\section*{Twisted boundaries: reality condition and boost bound}

Three results are derived here for $N$ electrons in a periodic supercell with twist $\mathbf k$. First, a wave function can be chosen real only if $2\mathbf k$ is a reciprocal vector of the supercell. Second, the twist is equivalent to a uniform vector potential acting on periodic functions. Third, a rigid phase attached to a real zero-twist ground state gives, in atomic units, the bound $E(\mathbf k)\le E(\mathbf 0)+Nk^2/2$. The right side of this bound is then identified as a fixed-phase energy, and both sides are evaluated for a model hydrogen chain.

\subsection*{Premises and conventions}

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$: lengths are in bohr, energies in hartree, and the electron has charge $-1$. A configuration is $\mathbf R=(\mathbf r_1,\dots,\mathbf r_N)$, and $\mathbf p_j=-i\nabla_j$ is the momentum of electron $j$.

The supercell vectors $\mathbf L_1,\dots,\mathbf L_d$ generate a lattice $\Lambda$. The reciprocal lattice $\Lambda^*$ consists of the vectors $\mathbf G$ in the span of $\Lambda$ for which $\mathbf G\cdot\mathbf L$ is a multiple of $2\pi$ for every $\mathbf L\in\Lambda$. Its basis is fixed by $\mathbf G_\alpha\cdot\mathbf L_\beta=2\pi\delta_{\alpha\beta}$. If space has more than $d$ dimensions, as for a chain in three dimensions, the cell is unbounded in the remaining directions and wave functions are square integrable along them. Twists lie in the span of $\Lambda$. Integrals over $\mathbf R$ run over one cell for each electron.

\textbf{P1 (Hamiltonian).} The Hamiltonian is
\begin{equation}\label{eq:H}
H=\frac12\sum_{j=1}^N\mathbf p_j^2+V(\mathbf R).
\end{equation}
The potential $V$ is a real function that acts by multiplication and may include the electron--electron interaction. It does not depend on spin or twist, is symmetric under exchange of electrons, and is unchanged when any one electron is moved by a vector of $\Lambda$.

\textbf{P2 (statistics).} The numbers of up-spin and down-spin electrons are fixed, and $\Psi(\mathbf R)$ is antisymmetric under exchange of two electrons of equal spin.

\textbf{P3 (twist).} A many-body Bloch function with twist $\mathbf k$ obeys, for each electron $j$ of either spin and each $\mathbf L\in\Lambda$,
\begin{equation}\label{eq:twist}
\Psi(\dots,\mathbf r_j+\mathbf L,\dots)=e^{i\mathbf k\cdot\mathbf L}\,\Psi(\dots,\mathbf r_j,\dots).
\end{equation}

Let $\mathcal S_{\mathbf k}$ be the space of functions that obey P2 and P3 and have finite norm and finite kinetic energy. The energy of a nonzero member is
\begin{equation}\label{eq:func}
\mathcal E[\Psi]=\frac{\int\big(\frac12\sum_j|\nabla_j\Psi|^2+V|\Psi|^2\big)\,d\mathbf R}{\int|\Psi|^2\,d\mathbf R}.
\end{equation}
For smooth $\Psi$, integration by parts turns the numerator into $\langle\Psi|H|\Psi\rangle$. The surface terms on opposite faces of the cell cancel, because the phase in \eqref{eq:twist} drops out of $\Psi^*\nabla_j\Psi$.

\textbf{P4 (ground state).} In each $\mathcal S_{\mathbf k}$ the functional $\mathcal E$ is bounded below and attains its minimum $E(\mathbf k)$. By the Rayleigh--Ritz principle the minimizers are the ground states of $H$ at that twist, and
\begin{equation}\label{eq:RR}
E(\mathbf k)\le\mathcal E[\Psi]\qquad\text{for every nonzero }\Psi\in\mathcal S_{\mathbf k}.
\end{equation}

\subsection*{Two symmetries in the twist}

Adding $\mathbf G\in\Lambda^*$ to $\mathbf k$ leaves every phase in \eqref{eq:twist} unchanged, so $\mathcal S_{\mathbf k+\mathbf G}=\mathcal S_{\mathbf k}$. The complex conjugate of \eqref{eq:twist} shows that conjugation maps $\mathcal S_{\mathbf k}$ one to one onto $\mathcal S_{-\mathbf k}$. It also preserves \eqref{eq:func}, which contains $\Psi$ and its gradient through their moduli. Taking minima in the two cases gives
\begin{equation}\label{eq:sym}
E(\mathbf k+\mathbf G)=E(\mathbf k),\qquad E(-\mathbf k)=E(\mathbf k).
\end{equation}

\subsection*{The reality condition}

We say that $\Psi$ can be chosen real if $\Psi=e^{i\theta}f$ with a constant $\theta$ and a real function $f$.

\textbf{Necessity.} Suppose that a nonzero $\Psi\in\mathcal S_{\mathbf k}$ has this form. The constant phase cancels from \eqref{eq:twist}, so $f$ obeys the same boundary condition. Its left side is then real, and its imaginary part reads
\begin{equation}\label{eq:imag}
0=\sin(\mathbf k\cdot\mathbf L)\,f(\mathbf R).
\end{equation}
Since $f$ is not the zero function, $\sin(\mathbf k\cdot\mathbf L)=0$ for every $\mathbf L\in\Lambda$. Thus $\mathbf k\cdot\mathbf L$ is a multiple of $\pi$, and $2\mathbf k\cdot\mathbf L$ is a multiple of $2\pi$. By the definition of the reciprocal lattice,
\begin{equation}\label{eq:real}
2\mathbf k\in\Lambda^*.
\end{equation}
The Hamiltonian did not enter this argument, so the condition applies to trial functions as well as to eigenfunctions.

\textbf{Sufficiency.} Suppose that \eqref{eq:real} holds. Then $\mathbf k$ and $-\mathbf k$ differ by a reciprocal vector, and conjugation maps $\mathcal S_{\mathbf k}$ onto itself. The operator \eqref{eq:H} has real coefficients, so $H\Psi=E\Psi$ implies $H\Psi^*=E\Psi^*$. The two real functions
\begin{equation}\label{eq:parts}
f_1=\frac{\Psi+\Psi^*}{2},\qquad f_2=\frac{\Psi-\Psi^*}{2i}
\end{equation}
therefore belong to $\mathcal S_{\mathbf k}$ and solve the same eigenvalue equation. Because $\Psi=f_1+if_2$, at least one of them is nonzero, and the real solutions span the eigenspace. In particular, a real ground state exists. If the level is nondegenerate, $f_1$ and $f_2$ are proportional and $\Psi$ itself can be chosen real. If it is degenerate, a combination $f_1+if_2$ of two independent real solutions cannot be made real by a constant phase, and we take $f_1$ or $f_2$ instead.

We call a solution of \eqref{eq:real} a \emph{real twist} and denote it by $\mathbf k_0$. Up to reciprocal vectors the real twists are
\begin{equation}\label{eq:list}
\mathbf k_0=\frac12\sum_{\alpha=1}^d m_\alpha\mathbf G_\alpha,\qquad m_\alpha\in\{0,1\}.
\end{equation}
There are $2^d$ of them. The wave function is periodic along $\mathbf L_\alpha$ for $m_\alpha=0$ and antiperiodic for $m_\alpha=1$. A chain with cell length $L$ has two, $k_0=0$ and $k_0=\pi/L$.

\subsection*{The twist as a vector potential}

For a vector $\mathbf q$ in the span of $\Lambda$, define the rigid phase, or boost,
\begin{equation}\label{eq:U}
U_{\mathbf q}=\exp\Big(i\mathbf q\cdot\sum_j\mathbf r_j\Big).
\end{equation}
It has unit modulus, so it preserves norms. It is symmetric in the electrons, so it preserves P2. It gains the factor $e^{i\mathbf q\cdot\mathbf L}$ when one electron moves by $\mathbf L$, so it adds $\mathbf q$ to the twist. Multiplication by $U_{\mathbf q}$ thus maps $\mathcal S_{\mathbf k}$ onto $\mathcal S_{\mathbf k+\mathbf q}$, with inverse $U_{-\mathbf q}$. Every $\Psi\in\mathcal S_{\mathbf k}$ can consequently be written in one way as $\Psi=U_{\mathbf k}\Phi$ with a periodic $\Phi\in\mathcal S_{\mathbf 0}$.

The product rule gives
\begin{equation}\label{eq:shift}
\mathbf p_j\,(U_{\mathbf k}\Phi)=U_{\mathbf k}\,(\mathbf p_j+\mathbf k)\,\Phi.
\end{equation}
We apply this twice and use the fact that the multiplicative potential commutes with $U_{\mathbf k}$. The equation $H\Psi=E\Psi$ becomes $H_{\mathbf k}\Phi=E\Phi$, with
\begin{equation}\label{eq:Hk}
H_{\mathbf k}=U_{-\mathbf k}HU_{\mathbf k}=\frac12\sum_j(\mathbf p_j+\mathbf k)^2+V
=H+\mathbf k\cdot\hat{\mathbf P}+\frac{Nk^2}{2},
\end{equation}
where $\hat{\mathbf P}=\sum_j\mathbf p_j$ is the total momentum. The transformation is unitary, so $H$ on twisted functions and $H_{\mathbf k}$ on periodic functions have the same spectrum.

In the SI convention for minimal coupling, an electron in a vector potential $\mathbf A$ has kinetic energy $(\mathbf p+e\mathbf A)^2/2m_e$. Comparison with \eqref{eq:Hk} identifies the twist with the uniform vector potential $\mathbf A=\hbar\mathbf k/e$, or $\mathbf A=\mathbf k$ in atomic units. Its curl is zero, but its line integral along $\mathbf L$ is $\mathbf k\cdot\mathbf L$. For a chain closed into a ring, this integral is the enclosed flux $kL$. The period $2\pi/L$ in \eqref{eq:sym} then corresponds to one flux quantum, $h/e$ in SI units, and the real twists correspond to whole and half-integer numbers of flux quanta.

The reality condition refers to the full function $\Psi$. In terms of the periodic factor, $\Psi^*=\Psi$ reads $\Phi^*=U_{2\mathbf k}\Phi$. Both sides of this relation are periodic when \eqref{eq:real} holds.

\subsection*{The boost bound}

\textbf{Step 1: the energy of a boosted function.} Let $\Psi$ be normalized and have any twist. By the product rule, $\nabla_j(U_{\mathbf q}\Psi)=U_{\mathbf q}(\nabla_j\Psi+i\mathbf q\Psi)$, whose squared modulus is
\begin{equation}\label{eq:grad}
|\nabla_j(U_{\mathbf q}\Psi)|^2=|\nabla_j\Psi|^2+2\mathbf q\cdot\mathrm{Im}(\Psi^*\nabla_j\Psi)+q^2|\Psi|^2.
\end{equation}
The density $|\Psi|^2$ is unchanged by the boost, and so is the potential energy, including the interaction. Summing \eqref{eq:grad} over the $N$ electrons and inserting it in \eqref{eq:func} gives
\begin{equation}\label{eq:boost}
\mathcal E[U_{\mathbf q}\Psi]=\mathcal E[\Psi]+\mathbf q\cdot\mathbf P[\Psi]+\frac{Nq^2}{2},
\end{equation}
where
\begin{equation}\label{eq:P}
\mathbf P[\Psi]=\sum_j\int\mathrm{Im}(\Psi^*\nabla_j\Psi)\,d\mathbf R
\end{equation}
is the expectation value of $\hat{\mathbf P}$.

\textbf{Step 2: a real starting state.} Zero twist satisfies \eqref{eq:real}, so there is a real normalized ground state $\Psi_0\in\mathcal S_{\mathbf 0}$, whether or not the level is degenerate. For a real function the integrand of \eqref{eq:P} vanishes at every point. Hence $\mathbf P[\Psi_0]=\mathbf 0$, and the term linear in $\mathbf q$ drops out of \eqref{eq:boost}.

\textbf{Step 3: the variational principle.} The function $U_{\mathbf k}\Psi_0$ lies in $\mathcal S_{\mathbf k}$ and has energy $E(\mathbf 0)+Nk^2/2$. Using it as the trial function in \eqref{eq:RR} yields the boost bound,
\begin{equation}\label{eq:bound}
E(\mathbf k)\le E(\mathbf 0)+\frac{Nk^2}{2}.
\end{equation}
It holds for every twist under P1--P4, at any strength of the interaction. In SI units the last term is $N\hbar^2k^2/2m_e$.

Step 2 used nothing about zero twist except the existence of a real ground state. We may therefore start at any real twist $\mathbf k_0$, boost by $\mathbf q=\mathbf k-\mathbf k_0$, and keep the lowest result:
\begin{equation}\label{eq:best}
E(\mathbf k)\le\min_{2\mathbf k_0\in\Lambda^*}\Big[E(\mathbf k_0)+\frac N2|\mathbf k-\mathbf k_0|^2\Big].
\end{equation}
This form has the periodicity \eqref{eq:sym}. When both twists are real, each can serve as the starting point for the other. For a chain this gives the two-sided estimate
\begin{equation}\label{eq:two}
|E(\pi/L)-E(0)|\le\frac{N\pi^2}{2L^2}.
\end{equation}

The bound does not imply that zero twist has the lowest energy. Take two free electrons of equal spin on a ring, with orbital energies $(k+2\pi n/L)^2/2$ for integer $n$. For $0<k<\pi/L$ the occupied orbitals are $n=0$ and $n=-1$, so
\begin{equation}\label{eq:free}
E(k)-E(0)=k^2-\frac{2\pi k}{L}<0.
\end{equation}
At zero twist the ground level contains two states with momenta $\pm2\pi/L$. Boosting the one with negative momentum reproduces \eqref{eq:free} through the linear term of \eqref{eq:boost}. Boosting a real combination of the two gives $k^2$, which is the bound for $N=2$.

\subsection*{The slack in the bound}

Define the slack
\begin{equation}\label{eq:slack}
\Delta(\mathbf k)=E(\mathbf 0)+\frac{Nk^2}{2}-E(\mathbf k)\ge0.
\end{equation}

\textbf{Convexity.} Every normalized member of $\mathcal S_{\mathbf k}$ is the boost of a normalized periodic function $\Phi$. Equation \eqref{eq:boost} therefore gives
\begin{equation}\label{eq:convex}
\Delta(\mathbf k)=\max_{\Phi}\big(E(\mathbf 0)-\mathcal E[\Phi]-\mathbf k\cdot\mathbf P[\Phi]\big).
\end{equation}
The set of functions $\Phi$ does not depend on $\mathbf k$, and a maximum of affine functions is convex. With $\Delta(\mathbf 0)=0$, convexity means $\Delta(\lambda\mathbf k)\le\lambda\Delta(\mathbf k)$ for $0\le\lambda\le1$. The slack thus cannot decrease along a ray leaving the origin.

\textbf{Strict inequality.} Let $V$ be smooth, and suppose that $\Delta(\mathbf k)=0$ at some $\mathbf k\ne\mathbf 0$. Then $U_{\mathbf k}\Psi_0$ is a minimizer, so $\Psi_0$ is an eigenfunction of $H_{\mathbf k}$ with eigenvalue $E(\mathbf 0)+Nk^2/2$. By \eqref{eq:Hk} this requires $T\Psi_0=0$, where $T=\mathbf k\cdot\sum_j\nabla_j$ differentiates along a rigid shift of all electrons. Apply $T$ to $H\Psi_0=E(\mathbf 0)\Psi_0$. It commutes with the kinetic energy, so what remains is $(TV)\Psi_0=0$. If the zeros of $TV$ occupy zero volume, this forces $\Psi_0=0$, a contradiction. For such a potential the inequality \eqref{eq:bound} is strict.

\textbf{Small twists.} Suppose that the zero-twist spectrum is discrete, with orthonormal eigenfunctions $\Psi_l$ and energies $E_l$, and that its lowest level $l=0$ is nondegenerate. Treat $\mathbf k\cdot\hat{\mathbf P}$ in \eqref{eq:Hk} by Rayleigh--Schr\"odinger perturbation theory. The first-order term vanishes by Step 2, and the odd orders vanish because $E(\mathbf k)$ is even. The second-order term lowers the energy, which gives
\begin{equation}\label{eq:second}
\Delta(\mathbf k)=\sum_{l>0}\frac{|\langle\Psi_l|\mathbf k\cdot\hat{\mathbf P}|\Psi_0\rangle|^2}{E_l-E_0}+O(k^4).
\end{equation}

\subsection*{The bound as a fixed-phase energy}

Write $\Psi=\rho\,e^{i\varphi}$ with $\rho\ge0$ and $\varphi$ real. Where $\rho>0$ we have $|\nabla_j\Psi|^2=|\nabla_j\rho|^2+\rho^2|\nabla_j\varphi|^2$, so for a normalized function
\begin{equation}\label{eq:amp}
\mathcal E[\Psi]=\int\Big[\frac12\sum_j|\nabla_j\rho|^2+\Big(V+\frac12\sum_j|\nabla_j\varphi|^2\Big)\rho^2\Big]d\mathbf R.
\end{equation}
The phase acts on the amplitude as an added potential. The \emph{fixed-phase energy} $E_{\mathrm{FP}}$ of a continuous trial function is the infimum of \eqref{eq:amp} over $\rho$, with $\varphi$ held at the phase of that function. The allowed amplitudes are normalized, periodic, symmetric under exchange of equal spins, of finite energy, and zero on the nodes of the trial function. The product $\rho e^{i\varphi}$ then inherits the twist and the antisymmetry from $e^{i\varphi}$, and \eqref{eq:RR} gives $E_{\mathrm{FP}}\ge E(\mathbf k)$.

Take a real trial function $\Psi_T$, which by \eqref{eq:real} must have a real twist $\mathbf k_0$. Its phase is $0$ or $\pi$ throughout each nodal pocket, that is, each connected region where $\Psi_T\ne0$. The added potential vanishes inside the pockets, and the infimum is by definition the \emph{fixed-node energy} $E_{\mathrm{FN}}(\mathbf k_0)$.

Now use $U_{\mathbf q}\Psi_T$ as the trial function at $\mathbf k=\mathbf k_0+\mathbf q$. Its nodes are those of $\Psi_T$, so the allowed amplitudes are the same. Inside each pocket $\nabla_j\varphi=\mathbf q$, and the added potential is the constant $Nq^2/2$. A constant shifts the energy of every normalized amplitude equally, so
\begin{equation}\label{eq:FP}
E_{\mathrm{FP}}(\mathbf k)=E_{\mathrm{FN}}(\mathbf k_0)+\frac N2|\mathbf k-\mathbf k_0|^2.
\end{equation}
For $\mathbf k_0=\mathbf 0$, subtracting $E(\mathbf k)$ splits the fixed-phase error into two nonnegative parts:
\begin{equation}\label{eq:error}
E_{\mathrm{FP}}(\mathbf k)-E(\mathbf k)=\big[E_{\mathrm{FN}}(\mathbf 0)-E(\mathbf 0)\big]+\Delta(\mathbf k).
\end{equation}
If $\Psi_T=\Psi_0$, the amplitude $|\Psi_0|$ is allowed and the bracket is zero. The fixed-phase energy then equals the right side of \eqref{eq:bound}. A positive, periodic, symmetric Jastrow factor changes neither nodes nor phase and so changes neither part of \eqref{eq:error}. Better zero-twist nodes reduce the bracket and leave $\Delta$ as it is. To recover any of $\Delta$, the trial function must have a phase other than the rigid phase times a sign.

\subsection*{Numerical illustration: a hydrogen chain with ten atoms per cell}

We model the chain by $N=10$ noninteracting electrons, five of each spin, that move along its axis. Each atom is represented by one well of the potential
\begin{equation}\label{eq:v}
v(x)=-V_0\cos bx,\qquad b=\frac{2\pi}{a},
\end{equation}
so that $V=\sum_jv(x_j)$. The spacing $a=3$ bohr and the amplitude $V_0=1$ hartree are assumed parameters, and all numbers below belong to this model. The cell length is $L=10a=30$ bohr. Here $TV=kV_0b\sum_j\sin bx_j$, whose zeros occupy zero volume for $k\ne0$, so the bound \eqref{eq:bound} is strict.

A determinant obeys \eqref{eq:twist} when each of its orbitals does. By Bloch's theorem the orbitals can be labelled by a band index $\nu=1,2,\dots$ and a wave number $\kappa$, and the twist restricts the latter to $\kappa_n=k+2\pi n/L$. In the plane waves $e^{i(\kappa+mb)x}$ the one-electron Hamiltonian has the matrix
\begin{equation}\label{eq:matrix}
h_{mm'}(\kappa)=\frac12(\kappa+mb)^2\delta_{mm'}-\frac{V_0}{2}\big(\delta_{m,m'+1}+\delta_{m,m'-1}\big),
\end{equation}
with eigenvalues $\epsilon_\nu(\kappa)$. By the Floquet theory of one-dimensional periodic potentials, the bands do not overlap, and the lowest is even, has period $b$ and increases on $0\le\kappa\le b/2$. For $0\le k\le\pi/L$ the five wave numbers closest to zero are those with $n=-2,\dots,2$. Filling them with both spins gives
\begin{equation}\label{eq:Echain}
E(k)=2\sum_{n=-2}^{2}\epsilon_1\Big(k+\frac{2\pi n}{L}\Big).
\end{equation}

At $k=0$ the occupied values of $\kappa L/\pi$ are $0,\pm2,\pm4$, and the ground state is nondegenerate. The orbital at $\kappa=0$ can be chosen real, and the others form complex-conjugate pairs. Replacing each pair by its real and imaginary parts multiplies the determinant by a constant and makes it real. At $k=\pi/L$ the values $\pm1,\pm3$ are filled, and the fifth electron of each spin has the degenerate choices $+5$ and $-5$. The ground level is fourfold degenerate. Giving both of these electrons the real part of the orbital at $+5$ produces a real ground state.

We diagonalize \eqref{eq:matrix} with $|m|\le4$ and obtain $E(0)=-1.81287$ hartree and $E(\pi/L)=-1.78135$ hartree. Extending the basis to $|m|\le6$ leaves these digits unchanged. Measured from $E(0)$, the bounds \eqref{eq:best} from the two real twists are
\begin{equation}\label{eq:B}
B_0(k)=\frac{Nk^2}{2},\qquad B_1(k)=E(\frac{\pi}{L})-E(0)+\frac N2\Big(\frac\pi L-k\Big)^2.
\end{equation}
The table lists them with the energy and the slack, all in hartree.

\begin{center}
\begin{tabular}{ccccc}
\hline
$kL/\pi$ & $E(k)-E(0)$ & $B_0(k)$ & $B_1(k)$ & $\Delta(k)$\\
\hline
$0$ & $0$ & $0$ & $0.08635$ & $0$\\
$1/4$ & $0.00198$ & $0.00343$ & $0.06236$ & $0.00145$\\
$1/2$ & $0.00792$ & $0.01371$ & $0.04523$ & $0.00579$\\
$3/4$ & $0.01778$ & $0.03084$ & $0.03494$ & $0.01307$\\
$1$ & $0.03152$ & $0.05483$ & $0.03152$ & $0.02331$\\
\hline
\end{tabular}
\end{center}

Each bound meets the energy at its own real twist and lies above it in the other rows. The slack grows with $k$, as convexity requires, and the last row satisfies \eqref{eq:two}. The difference $B_0-B_1$ is linear and increasing in $k$, and it vanishes at
\begin{equation}\label{eq:cross}
\frac{k_\times L}{\pi}=\frac12+\frac{L^2\,[E(\pi/L)-E(0)]}{N\pi^2}=0.787.
\end{equation}
Between $k_\times$ and $\pi/L$, boosting the real antiperiodic ground state gives the lower fixed-phase energy.

The energy $E(k)-E(0)$ is plotted against the twist together with the bounds $B_0$ and $B_1$, for $N=10$, $a=3$ bohr and $V_0=1$ hartree. Each parabola touches the energy at its own real twist, and the gap between $B_0$ and the energy is the slack $\Delta(k)$. The lower of the two bounds lies farthest above the energy where they cross, at $k_\times L/\pi=0.787$.

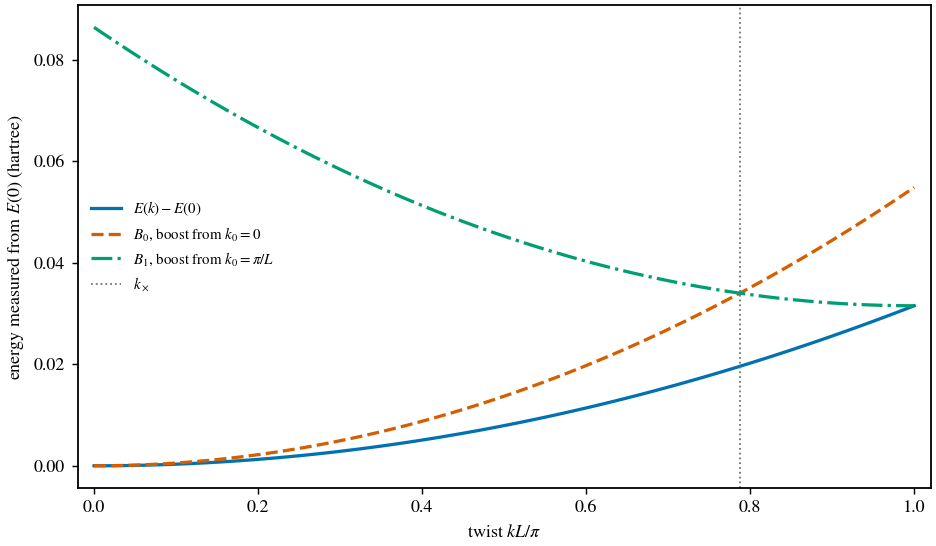

The slack at small twist follows from \eqref{eq:second}. The total momentum is a one-electron operator that conserves $\kappa$, with diagonal matrix $\kappa+mb$ in the plane-wave basis. The excited determinants it reaches have one electron lifted to a higher band at the same wave number. Hence $\Delta(k)=Ck^2+O(k^4)$, with
\begin{equation}\label{eq:C}
C=2\sum_{n=-2}^{2}\sum_{\nu\ge2}\frac{|\langle\nu,\kappa_n|p|1,\kappa_n\rangle|^2}{\epsilon_\nu(\kappa_n)-\epsilon_1(\kappa_n)}=2.108
\end{equation}
in atomic units, evaluated at $\kappa_n=2\pi n/L$. The curvature of $E(k)$ at zero twist is therefore the fraction $1-2C/N=0.578$ of the curvature $N$ of the bound. At $k=\pi/4L$ the leading term $Ck^2$ is $0.00144$ hartree, against the tabulated slack of $0.00145$ hartree.

By \eqref{eq:error}, the last column of the table is the fixed-phase error of the boosted zero-twist ground state. At $k=\pi/L$ this error is $0.02331$ hartree per cell, or $42.5$ percent of the boost energy $N\pi^2/2L^2$, although the state that was boosted has no fixed-node error at zero twist.